\section{Response of the work function of K on Pt(111) to changes in the adsorbate layer}

\subsection{Question and premises}

A layer of potassium atoms on Pt(111) is modelled as an array of polarisable point dipoles. The question is how the work function $\Phi$ responds, in sign and in size, when one of the following is changed: the number of adatoms, the moment of an isolated adatom, its polarisability, the symmetry of the array, the fraction of the surface that the adatoms occupy, or the dimensions of the substrate. Each effect is first predicted by reasoning about the number of dipoles and their mutual depolarisation, and is then calculated for a finite change.

SI units are used, $e>0$ is the elementary charge, and the $z$ axis points from the metal into the vacuum. The results hold under the following premises.
\begin{enumerate}
\item The adatoms form an infinite, static, planar Bravais lattice with $N$ sites per area. The density is a continuous variable, not tied to the sites of the substrate.
\item Each site carries the same point dipole $p$ along $z$. A positive $p$ points outward, with its positive end toward the vacuum.
\item The moment responds linearly to the normal field $E$ of the other dipoles, $p=p_0+4\pi\varepsilon_0aE$. The isolated moment $p_0>0$ and the polarisability volume $a>0$ are independent of $N$.
\item The dipoles interact as in vacuum, with no images added. The metal enters through its clean work function $\Phi_0$ and through the effective values of $p_0$ and $a$.
\end{enumerate}
Since $a$ and $E$ occur as a product, a convention that doubles the field of every neighbour by an image is equivalent to this one with $a$ doubled.

\subsection{The depolarised layer}

A dipole at the origin produces the potential $V=pz/[4\pi\varepsilon_0(\rho^2+z^2)^{3/2}]$, where $\rho$ is the distance from the $z$ axis. The potential of the array, averaged over a plane at height $z$, is
\begin{equation}
\bar V(z)=\frac{Np}{4\pi\varepsilon_0}\int_0^\infty\frac{2\pi\rho z\,d\rho}{(\rho^2+z^2)^{3/2}}=\frac{Np}{2\varepsilon_0}\,\mathrm{sgn}\,z .
\label{eq:step}
\end{equation}
It rises by $Np/\varepsilon_0$ on the way out through the layer. The energy of an electron at rest in the vacuum therefore falls relative to the Fermi level of the metal, and $\Phi=\Phi_0-eNp/\varepsilon_0$.

In its own plane a dipole produces the field $-\partial V/\partial z=-p/(4\pi\varepsilon_0\rho^3)$, which opposes the moment. The sum over all other sites, at distances $\rho_j$, is
\begin{equation}
E=-\frac{cN^{3/2}p}{4\pi\varepsilon_0},\qquad c=N^{-3/2}\sum_{j\ne0}\rho_j^{-3}.
\label{eq:field}
\end{equation}
At fixed shape of the lattice every distance scales as $N^{-1/2}$, so $c$ is a pure number set by that shape. The third premise now reads $p=p_0-caN^{3/2}p$. Solving for $p$ gives the Topping formula,
\begin{equation}
\Phi-\Phi_0=-D,\qquad D=\frac{ep_0N}{\varepsilon_0(1+x)},\qquad x=caN^{3/2}.
\label{eq:topping}
\end{equation}
The positive quantity $D$ is the lowering of the work function. Each dipole retains the moment $p=p_0/(1+x)$, so the fraction lost by depolarisation is
\begin{equation}
w=1-\frac{p}{p_0}=\frac{x}{1+x},\qquad 0<w<1 .
\label{eq:w}
\end{equation}

To evaluate $c$, divide the lattice into rows with site spacing $d$. Adjacent rows are a distance $\eta d$ apart and are shifted along their length by $\tau d$, so that $N=1/(\eta d^2)$. The row through the origin contributes $2\zeta(3)/d^3$ to the sum in Eq.~\eqref{eq:field}, where $\zeta$ is the Riemann zeta function. For the other rows we use Poisson summation with the transform
\begin{equation}
\int_{-\infty}^{\infty}\frac{\cos k\xi\,d\xi}{(\xi^2+y^2)^{3/2}}=\frac{2k}{y}K_1(ky),\qquad k,y>0,
\end{equation}
in which $K_1$ is a modified Bessel function; the limit for $k\to0$ is $2/y^2$. The two rows at distance $y=n\eta d$ contribute at the wave numbers $k=2\pi l/d$. Their $l=0$ terms, summed over $n\ge1$, give $2\pi^2/(3\eta^2d^3)$. With the remaining terms,
\begin{equation}
c=\eta^{3/2}\Bigl[2\zeta(3)+\frac{2\pi^2}{3\eta^2}+\frac{16\pi}{\eta}\sum_{n,l\ge1}\frac{l}{n}K_1(2\pi ln\eta)\cos(2\pi ln\tau)\Bigr].
\label{eq:c}
\end{equation}
The square array has $\eta=1$, $\tau=0$, and the hexagonal array has $\eta=\sqrt3/2$, $\tau=1/2$. Summing to $n,l=3$ gives $c_{\rm sq}=9.0336$ and $c_{\rm hex}=8.8927$.

\subsection{Reference states and the response rule}

For clean Pt(111) we take the compiled value $\Phi_0=5.91$~eV (listed by Tran, 2019). The layer is described by three assumed parameters. The isolated moment is $p_0=e\ell$ with $\ell=0.2$~nm, which is $9.61$ debye; the polarisability volume is $a=0.04$~nm$^3$; and the density of substrate sites, which defines the coverage $\theta=N/N_s$, is $N_s=15$~nm$^{-2}$. All numerical responses below belong to this model of K on Pt(111). The changes are applied to two hexagonal reference states, a dilute state A and a dense state B, listed in Table~\ref{tab:states}.

\begin{table}[ht]
\centering
\caption{Reference states of the model. The coefficient $s$ is defined in Eq.~\eqref{eq:rule}.}
\label{tab:states}
\begin{tabular}{lcc}
\hline
 & A & B\\
\hline
Coverage $\theta$ & $0.1$ & $0.3$\\
Density $N$ (nm$^{-2}$) & $1.50$ & $4.50$\\
Depolarisation parameter $x$ & $0.653$ & $3.40$\\
Lost fraction $w$ & $0.395$ & $0.772$\\
Density coefficient $s$ & $0.407$ & $-0.159$\\
Lowering $D$ (eV) & $3.28$ & $3.70$\\
Work function $\Phi$ (eV) & $2.63$ & $2.21$\\
\hline
\end{tabular}
\end{table}

At fixed $\Phi_0$ the response is $\delta\Phi=-\delta D$: a stronger dipole layer means a lower work function. Because $d\ln(1+x)=w\,d\ln x$, logarithmic differentiation of Eq.~\eqref{eq:topping} gives, to first order in the changes,
\begin{equation}
\frac{\delta\Phi}{D}=-\frac{\delta p_0}{p_0}-s\frac{\delta N}{N}+w\Bigl(\frac{\delta a}{a}+\frac{\delta c}{c}\Bigr),\qquad s=1-\frac32w=\frac{2-x}{2(1+x)} .
\label{eq:rule}
\end{equation}
This rule supplies the estimates. For a finite change to new values, marked by primes, the ratio of the two lowerings gives
\begin{equation}
\frac{\delta\Phi}{D}=1-\frac{p_0'}{p_0}\,\frac{N'}{N}\,\frac{1+x}{1+x'} .
\label{eq:finite}
\end{equation}
If the change multiplies $x$ by a factor $g$ and leaves $p_0$ and $N$ as they were, this reduces to
\begin{equation}
\frac{\delta\Phi}{D}=\frac{w(g-1)}{1+w(g-1)} .
\label{eq:g}
\end{equation}
In the first three cases below, the parameter is increased by the fraction $\lambda=0.1$.

\subsection{More potassium}

\emph{Reasoning.} Adding adatoms has two opposed effects. The number of dipoles grows by the fraction $\lambda$. Their spacing shrinks, so that to first order $x$ grows by the fraction $3\lambda/2$ and every moment falls by the fraction $3w\lambda/2$. The gain in number prevails when $w<2/3$, and the loss of moment prevails when $w>2/3$. State A lies on the first side and state B on the second. The same addition should thus lower the work function of A and raise that of B. The estimate $-s\lambda D$ is $-134$~meV for A and $+58.8$~meV for B.

\emph{Calculation.} With $N'=(1+\lambda)N$ and $x'=(1+\lambda)^{3/2}x$, Eq.~\eqref{eq:finite} gives $\delta\Phi=-122$~meV for A and $+62.0$~meV for B, with the predicted signs.

The coefficient $s$ changes sign once, at $x=2$, so $\Phi(N)$ has a single minimum. There each dipole retains one third of its isolated moment, and
\begin{equation}
N_*=\Bigl(\frac{2}{ca}\Bigr)^{2/3},\qquad D_*=\frac{ep_0N_*}{3\varepsilon_0},\qquad \frac{D}{D_*}=\frac{3\nu}{1+2\nu^{3/2}},
\label{eq:min}
\end{equation}
where $\nu=N/N_*$. The model has its minimum at $\theta_*=0.211$, with $\Phi_*=\Phi_0-D_*=2.10$~eV. Expansion about $\nu=1$ gives $D/D_*=1-(\nu-1)^2/4$ to second order. A layer prepared at the minimum therefore responds quadratically, and either adding or removing potassium raises its work function. For $\nu=1+\lambda$ the quadratic estimate is $9.54$~meV, and Eq.~\eqref{eq:min} gives $8.51$~meV.

\subsection{A larger isolated moment}

\emph{Reasoning.} A larger $p_0$ strengthens both the dipole at a given site and the opposing field of its neighbours. The response is linear, so the two grow in the same proportion and the lost fraction $w$ stays the same. The lowering $D$ should grow by the fraction $\lambda$ at every coverage, and the work function should fall on both sides of the minimum.

\emph{Calculation.} Since $x'=x$, Eq.~\eqref{eq:finite} gives $\delta\Phi=-\lambda D$, with no term of higher order. This is $-328$~meV for A and $-370$~meV for B. The density $N_*$ in Eq.~\eqref{eq:min} does not contain $p_0$. The minimum stays at the same coverage and deepens to $\Phi_*=1.71$~eV.

\subsection{A larger polarisability}

\emph{Reasoning.} The field at each site points inward, against the moment. A more polarisable adatom gives up more of its moment to that field, so the work function should rise at every coverage. The relative effect is weighted by $w$, the share of the moment that depolarisation has already removed, and should be larger in B than in A. The estimate $w\lambda D$ is $130$~meV for A and $286$~meV for B. It should be too high, because the weakened dipoles also produce a weaker depolarising field.

\emph{Calculation.} Equation~\eqref{eq:g} with $g=1+\lambda$ gives $\delta\Phi=+125$~meV for A and $+266$~meV for B. Both lie below the estimates, by the factor $1/(1+w\lambda)$ that expresses this feedback.

By Eq.~\eqref{eq:min}, $N_*$ and $D_*$ both scale as $a^{-2/3}$ and are multiplied by $0.938$. The minimum moves to the lower coverage $\theta_*=0.198$ and becomes shallower, with $\Phi_*=2.33$~eV. Its position thus separates a change of polarisability from a change of isolated moment.

\subsection{A square array in place of the hexagonal one}

\emph{Reasoning.} At fixed density the rearrangement acts through $c$. The square array has four nearest neighbours at the distance $N^{-1/2}$, which contribute 4 to $c_{\rm sq}$. The hexagonal array has six at the larger distance $(2/\sqrt3)^{1/2}N^{-1/2}$, which contribute $6(\sqrt3/2)^{3/2}=4.84$ to $c_{\rm hex}$. The more distant sites contribute $5.03$ and $4.06$, respectively, and reverse the order. The sign must therefore be taken from the complete sums, for which $c_{\rm sq}$ exceeds $c_{\rm hex}$ by $1.58$\,\%.

The square array depolarises more strongly and should have the higher work function. Since $w<1$, the relative change of $D$ is smaller in magnitude than that of $c$. The estimate $wD\,\delta c/c$ is $20.6$~meV for A and $45.3$~meV for B.

\emph{Calculation.} Equation~\eqref{eq:g} with $g=c_{\rm sq}/c_{\rm hex}$ gives $\delta\Phi=+20.4$~meV for A and $+44.8$~meV for B. The coverage and the depth of the minimum both decrease by $1.04$\,\%.

\subsection{Gathering the adatoms into islands}

Let the same adatoms gather into hexagonal islands that cover a fraction $f=0.9$ of the surface and leave the rest bare. We add the premise that each dipole feels the field of an infinite array at the local density $N/f$, so that island edges are omitted. The work function is now the area average $\Phi=f\Phi_{\rm isl}+(1-f)\Phi_0$, where $\Phi_{\rm isl}$ is the local value on an island.

\emph{Reasoning.} By Eq.~\eqref{eq:step}, the average potential step is set by the total moment per area. Gathering the adatoms brings them closer together without adding any, so the loss of moment has no gain in number to offset it. The average work function should rise in both states, including A, where adding potassium lowered it. To first order in $1-f$, the parameter $x$ grows by the fraction $3(1-f)/2$. The estimate $3w(1-f)D/2$ is $195$~meV for A and $429$~meV for B.

\emph{Calculation.} Applying Eq.~\eqref{eq:topping} to an island and weighting by its area gives
\begin{equation}
\Phi_0-\Phi=f\,\frac{ep_0(N/f)}{\varepsilon_0[1+ca(N/f)^{3/2}]}=\frac{ep_0N}{\varepsilon_0(1+xf^{-3/2})} .
\label{eq:islands}
\end{equation}
This is the case $g=f^{-3/2}$ of Eq.~\eqref{eq:g}, and $\delta\Phi=+208$~meV for A and $+433$~meV for B.

The local value follows instead from Eq.~\eqref{eq:finite} with $N'=N/f$. Relative to the uniform layer, $\Phi_{\rm isl}$ changes by $-134$~meV in A and by $+69.2$~meV in B. In state A the local and average work functions thus move in opposite directions: the islands acquire a lower value, but the exposed platinum outweighs them in the average.

\subsection{Heating or stressing the substrate}

Let the substrate undergo an isotropic strain $u$ in the surface plane, with the number of adatoms per platinum atom fixed. The array is taken to remain hexagonal and to follow the strain, so that $N'=N/(1+u)^2$. We hold $p_0$, $a$ and $\Phi_0$ fixed; the result is the contribution that the change of adatom density makes to the response.

\emph{Reasoning.} Expansion dilutes the layer, with $\delta N/N=-2u$ to first order. Equation~\eqref{eq:rule} then gives
\begin{equation}
\delta\Phi=2usD .
\label{eq:strain}
\end{equation}
Expansion should raise the work function of A, where the number of dipoles controls the response, and lower that of B, where the recovery of each moment prevails. Compression should do the opposite. At $\theta_*$ the first-order effect vanishes.

\emph{Calculation for heating.} The compiled linear expansion coefficient of Pt at $293$~K is $\alpha_L=8.8$~ppm/K (Kaye and Laby Online, NPL). Taking it as constant over a rise of $\Delta T=100$~K gives $u=\alpha_L\Delta T=0.0880$\,\%. Equation~\eqref{eq:strain} predicts $+2.35$~meV for A and $-1.04$~meV for B. Equation~\eqref{eq:finite}, with $x'=x/(1+u)^3$, gives $+2.35$~meV and $-1.03$~meV.

\emph{Calculation for stress.} Let the platinum be a linearly elastic (111) film under an equal biaxial stress $\sigma$, positive in tension, with a free surface. In the cubic axes the normal is $\hat z=(1,1,1)/\sqrt3$ and the stress tensor is $\sigma(\delta_{ij}-\hat z_i\hat z_j)$. Its diagonal components are $2\sigma/3$ and its off-diagonal components are $-\sigma/3$. Hooke's law for a cubic crystal gives the diagonal strains $u_{11}=2\sigma/[3(C_{11}+2C_{12})]$ and the off-diagonal tensor strains $u_{12}=-\sigma/(6C_{44})$. A unit vector $t$ in the surface obeys $t_1+t_2+t_3=0$, hence $\sum_{i\ne j}t_it_j=-1$. The strain along any such vector is therefore
\begin{equation}
u=u_{11}-u_{12}=\sigma\Bigl[\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}}\Bigr].
\label{eq:hooke}
\end{equation}
The compiled room-temperature constants of Pt are $C_{11}=346.7$~GPa, $C_{12}=250.7$~GPa and $C_{44}=76.5$~GPa (listed by Blaschke). A compressive stress $\sigma=-1$~GPa gives $u=-0.296$\,\%. Equation~\eqref{eq:strain} predicts $-7.93$~meV for A and $+3.49$~meV for B, and Eq.~\eqref{eq:finite} gives $-7.92$~meV and $+3.52$~meV. The signs are opposite to those for heating, as predicted.

\subsection{Telling the changes apart}

Table~\ref{tab:response} collects the finite responses, each divided by the lowering of its reference state.

\begin{table}[ht]
\centering
\caption{Relative response $\delta\Phi/D$ of the model, in per cent, with its first-order form. Positive entries mean a higher work function.}
\label{tab:response}
\begin{tabular}{lccc}
\hline
Change & First order & A & B\\
\hline
More potassium & $-s\lambda$ & $-3.70$ & $1.67$\\
Larger moment & $-\lambda$ & $-10$ & $-10$\\
Larger polarisability & $w\lambda$ & $3.80$ & $7.17$\\
Square array & $w\,\delta c/c$ & $0.622$ & $1.21$\\
Islands & $3w(1-f)/2$ & $6.34$ & $11.7$\\
Heating & $2us$ & $0.0717$ & $-0.0279$\\
Compression & $2us$ & $-0.241$ & $0.0949$\\
\hline
\end{tabular}
\end{table}

To first order, the ratio of the relative response in B to that in A is independent of the size of the change, and it sorts the changes into three classes. It equals 1 for a change of isolated moment. It equals $w_B/w_A=1.95$ for a change of polarisability, array symmetry or island fraction. It equals $s_B/s_A=-0.390$ for a change of density, whether by adsorption or by strain.

Within the second class the average work function cannot separate the causes, because Eq.~\eqref{eq:islands} contains $c$, $a$ and $f$ in the single product $caf^{-3/2}$. Suppose that a curve $\Phi(N)$, taken at constant $f$, is interpreted as that of a uniform hexagonal layer. Inverting Eq.~\eqref{eq:min} at its minimum gives the apparent parameters
\begin{equation}
p_0^{\rm app}=\frac{3\varepsilon_0D_*}{eN_*}=p_0,\qquad a^{\rm app}=\frac{2}{c_{\rm hex}N_*^{3/2}}=a\,\frac{c}{c_{\rm hex}}\,f^{-3/2}.
\end{equation}
The isolated moment is recovered unchanged, since $N_*$ and $D_*$ shift by the same factor. The polarisability is overestimated by $1.58$\,\% for the square array and by $17.1$\,\% for the islands considered above.

The minimum of the work function deepens in place when the isolated moment grows, but becomes shallower and moves to lower coverage when the polarisability grows or the adatoms gather into islands. The curves show $\Phi$ against $\theta$ from Eqs.~\eqref{eq:topping} and~\eqref{eq:islands} for the uniform hexagonal reference layer, with $\ell=0.2$~nm and $a=0.04$~nm$^3$, and for one change at a time: $p_0$ or $a$ increased by the fraction $\lambda=0.1$, or islands with $f=0.9$. States A and B lie on opposite sides of the reference minimum at $\theta_*=0.211$, so a change of density shifts their work functions in opposite directions, whereas each of the three plotted changes shifts both the same way.

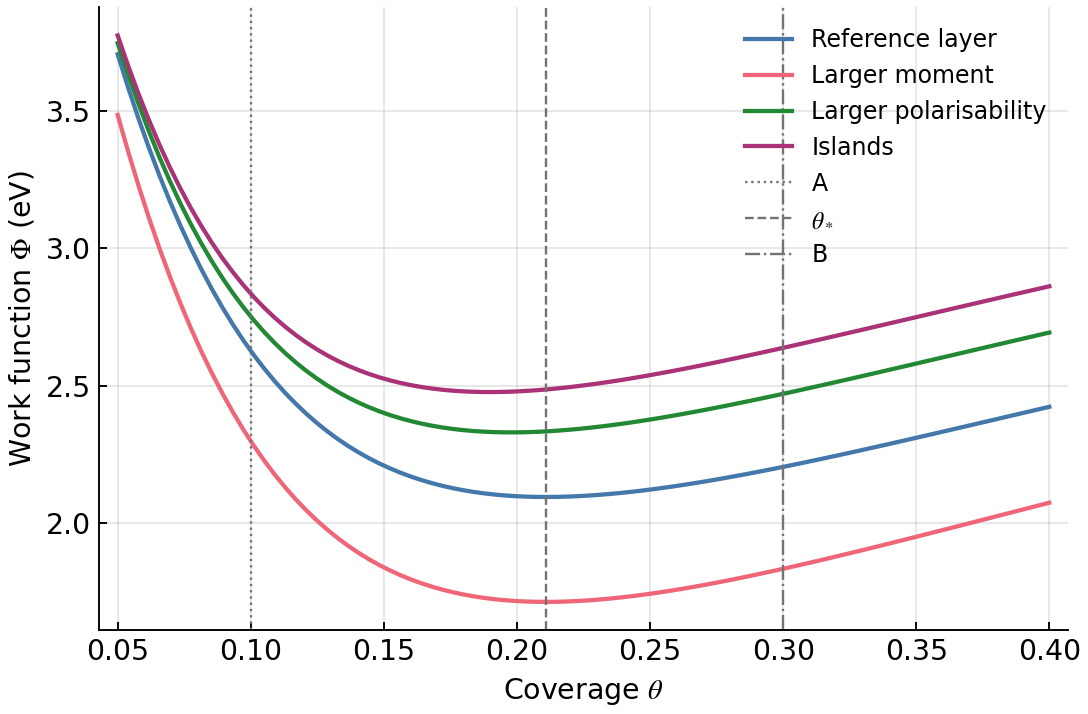

